In an LAPW mixed product basis, the space between the atomic spheres is described by plane waves cut out at the sphere surfaces. The cut makes them overlap, so the coefficients $c$ of a function follow from its overlaps $b$ with the basis through $c=O^{-1}b$, where $O$ is the overlap matrix. An error in $b$ can reach $c$ multiplied by up to $1/\lambda_{\min}$, with $\lambda_{\min}$ the smallest eigenvalue of $O$. The figure shows this factor for a model crystal with the diamond structure and lattice constant $a=5.66$ Å, from numerical diagonalization at the single Bloch vector $\mathbf q=(2\pi/a)(\tfrac12,0,0)$. The task is to choose a sphere radius $R$ for a crystal whose lattice constant is 20% larger, keeping the cutoff $G_{\max}=1.5$ bohr$^{-1}$ and the limit of 4.

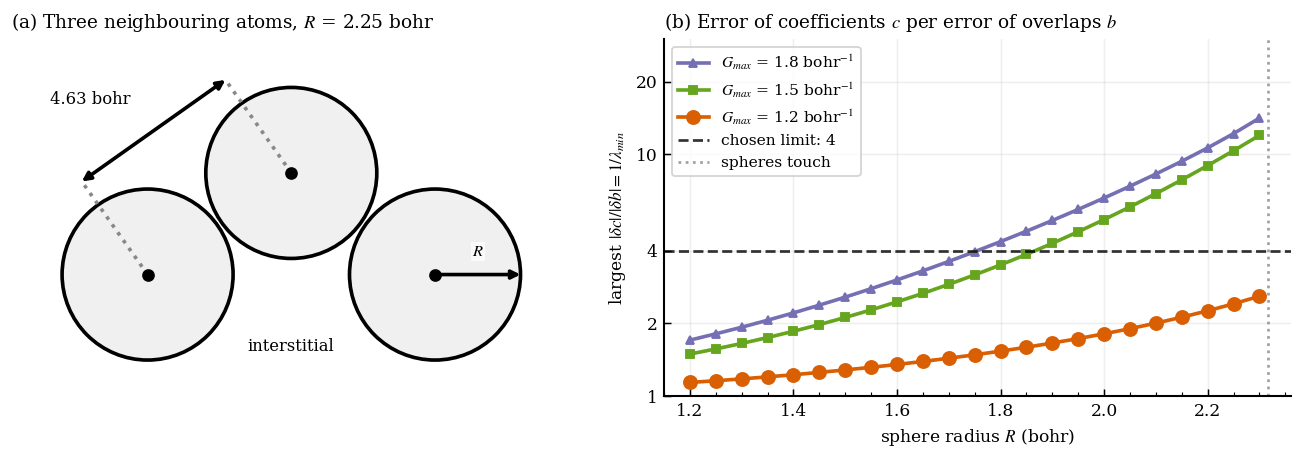

**Prediction: the new curve for 1.5 bohr$^{-1}$ will be today's blue curve, stretched sideways by 1.2.**

The reason is in what $\lambda_{\min}$ measures. Combine the allowed plane waves in every possible way, and ask what share of each combination's norm lies between the spheres. The smallest share is $\lambda_{\min}$. Now enlarge panel (a) like a photograph: bonds, spheres and wavelengths all grow by 1.2, and every share stays as it was. Wave vectors shrink by the same factor, so a cutoff of 1.8 bohr$^{-1}$ in the drawn crystal becomes $1.8/1.2=1.5$ bohr$^{-1}$ in the large one. The Bloch vector keeps its place in the Brillouin zone. Hence

$$\frac{1}{\lambda_{\min}}\bigg|_{\text{large}}(R,\,1.5)=\frac{1}{\lambda_{\min}}\bigg|_{\text{drawn}}\!\left(\frac{R}{1.2},\,1.8\right).$$

**What the new figure should show**

- In panel (a), the neighbour distance becomes $1.2\times4.63=5.56$ bohr. If the circles keep $R=2.25$ bohr, the gap between neighbours opens from 0.13 to 1.06 bohr.
- In panel (b), the dotted contact line moves to 2.78 bohr, beyond the present axis.
- At every radius common to both plots, the new curve for 1.5 bohr$^{-1}$ lies below the present green one. At $R=1.8$ bohr, for instance, it takes the height that the blue triangles have at 1.5 bohr, about 2.6.
- Near its own contact line it nevertheless climbs higher than green does now, because it inherits the blue end point.

**Choosing the radius**

Blue meets the dashed line close to 1.75 bohr, so the large crystal permits $R\approx1.2\times1.75=2.1$ bohr. Now find where green meets the same line: that is the permitted radius before the expansion. Multiply it by 1.2 to see what you would have gained if the permitted radius had kept pace with the bonds. The actual gain is only about two thirds of that. At a fixed cutoff, a larger cell admits more plane waves, and they can combine to hide more of their norm inside the spheres.

If you need larger spheres, the drawn curves already price them:

| Setting in the large crystal | Curve to read | Consequence |
|---|---|---|
| $G_{\max}=1.5$ bohr$^{-1}$ | blue | $R$ up to about 2.1 bohr |
| $G_{\max}=1.25$ bohr$^{-1}$ | green | $R$ up to 1.2 times the green crossing |
| $G_{\max}=1.0$ bohr$^{-1}$ | orange | within the limit at every radius drawn |

The price of moving down the table is a coarser description of the interstitial. If only the fitted function matters, and not its separate coefficients, the limit can be relaxed: the function's error grows by at most $1/\sqrt{\lambda_{\min}}$, a factor of 2 at the dashed line.

**A smaller expansion can be just as good**

The permitted radius should not rise smoothly on the way to 20%. Plane waves enter the basis in shells. In the drawn crystal, no allowed length $|\mathbf q+\mathbf G|$, with $\mathbf G$ a reciprocal lattice vector, falls between

$$\sqrt{6.25}\,\frac{2\pi}{a}=1.469\quad\text{and}\quad\sqrt{8.25}\,\frac{2\pi}{a}=1.687\ \text{bohr}^{-1},$$

using $2\pi/a=0.5874$ bohr$^{-1}$. Any cutoff between these two values therefore gives the green curve. As the lattice expands, the upper shell slides down and reaches the fixed cutoff of 1.5 bohr$^{-1}$ at an expansion of $1.687/1.5=1.125$.

Up to that point, the prediction is a stretched green curve, and the permitted radius grows in step with the bonds. There the curve switches to stretched blue, and the permitted radius drops by about 0.1 bohr, the horizontal distance between the two crossings on the dashed line times 1.125. Further expansion wins the loss back. A crystal expanded by 12% should thus tolerate almost the same spheres as one expanded by 20%.

The switch belongs to this $\mathbf q$; other Bloch vectors have their shells elsewhere. For a calculation on a mesh of $\mathbf q$ points, take the smallest permitted radius found on the mesh. The enlargement rule itself holds at each point, so a table of $1/\lambda_{\min}$ against $R/a$ and $G_{\max}a$, made once for the diamond structure, serves every lattice constant.